# How far a coupling pushes two levels apart

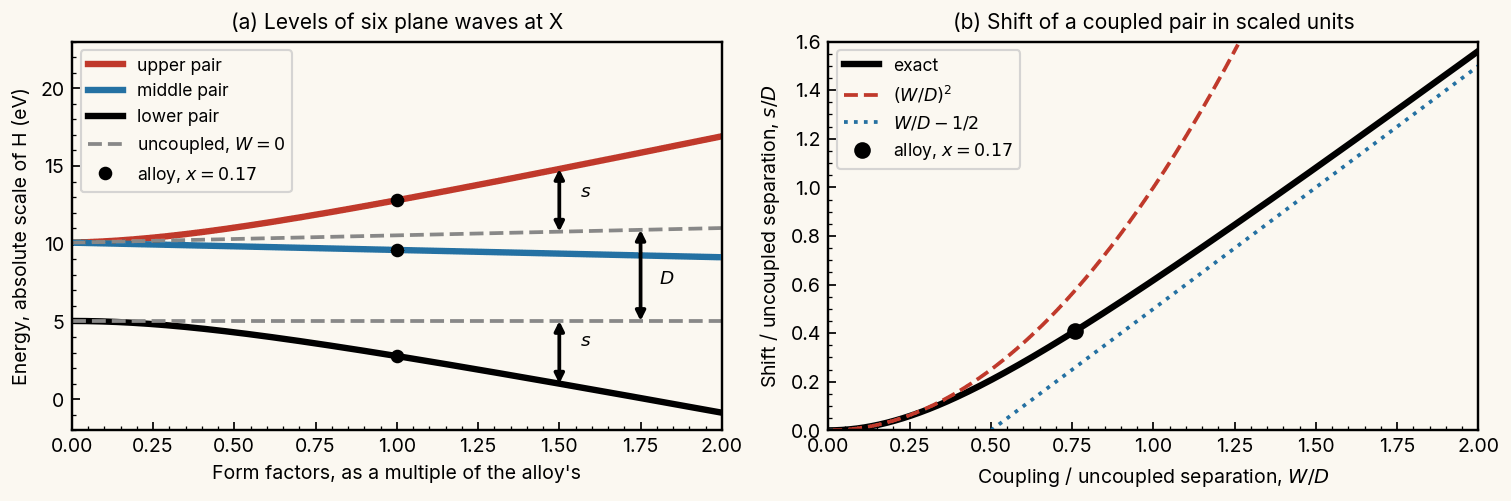

Start at the left edge of panel (a). These are six plane waves at the X point of a diamond-type crystal, with no potential yet: two waves near 5 eV, four near 10 eV. As we move right, we turn up the form factors, the Fourier components of the crystal potential. At 1 they have the strength of our model alloy, a virtual crystal with averaged potentials and a fraction $x = 0.17$ of the second component.

Now follow the colours. Black bends down, red bends up, and blue runs straight. The blue combinations have no partner among the two lower waves, so nothing bends them. Black and red are partners. The grey dashed lines show where they would lie without their mutual coupling $W$, a distance $D$ apart. Compare the two arrows marked $s$: what one partner loses, the other gains, because coupling leaves the sum of the two energies unchanged.

How long is the arrow? For two coupled levels, the distances from a solution to the two uncoupled energies multiply to $W^2$. The black level lies $s$ below one dashed line and $s + D$ below the other, so

$$s\,(s+D) = W^2 .$$

Try it on the picture. Halve the form factors, from 1 to 0.5, which halves $W$ and hardly changes $D$. Under the lower dashed line, the black curve's drop shrinks from about 2.2 eV to about 0.7 eV, a factor of three. A quadratic law would give four, a linear law two. We are between the regimes.

Panel (b) shows both regimes at once. Divide the law by $D^2$ and only ratios remain, so every coupled pair, whatever its energies, sits somewhere on the one black curve. On the left it hugs the red parabola: $s \approx W^2/D$, second-order perturbation theory. On the right it approaches the blue dotted line: $s \approx W - D/2$. There the shift grows in step with the coupling, but the original separation still costs half of itself.

Look at the large dot, our alloy, and read its height. Keep that number, because it tells you two things. It is the shift in units of $D$, and it is also the fractional error of perturbation theory. To see why, rearrange the law:

$$\frac{W^2}{D} = s\left(1+\frac{s}{D}\right).$$

The parabola overshoots the true shift by exactly the fraction $s/D$. Check it: go straight up from the dot to the red dashed curve, and divide the two heights.

This gives you a working rule. Suppose you can tolerate a ten per cent error in the shift. Enter panel (b) at height 0.1, go across to the black curve, and drop to the axis. You land at about one third. Beyond that coupling ratio, solve the pair exactly.

One caution about what is exact here. The law is exact for each coupled pair, but six waves are a small basis for a crystal. The distance from the blue to the red dot in panel (a), the direct gap at X, is 3.2 eV; with the full set of waves in the same model it becomes 3.97 eV.

Now a case with no crystal in it. Two orthogonal orbitals on neighbouring atoms have energies 4 eV apart, and the coupling between them is 5 eV. How far does the bonding level drop below the lower orbital?

Form the ratio $W/D$, find it on the horizontal axis of panel (b), read the black curve, and multiply by 4 eV. Before you trust your answer, add the shift twice to the original 4 eV, once for each level. You should get close to

$$\sqrt{4^2 + (2\cdot 5)^2}\ \text{eV} \approx 10.8\ \text{eV},$$

the full distance between the bonding and antibonding levels. Then use your reading once more: by what percentage would perturbation theory have overestimated the drop?

Run time: a run of the calculation behind this needed 0.095 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
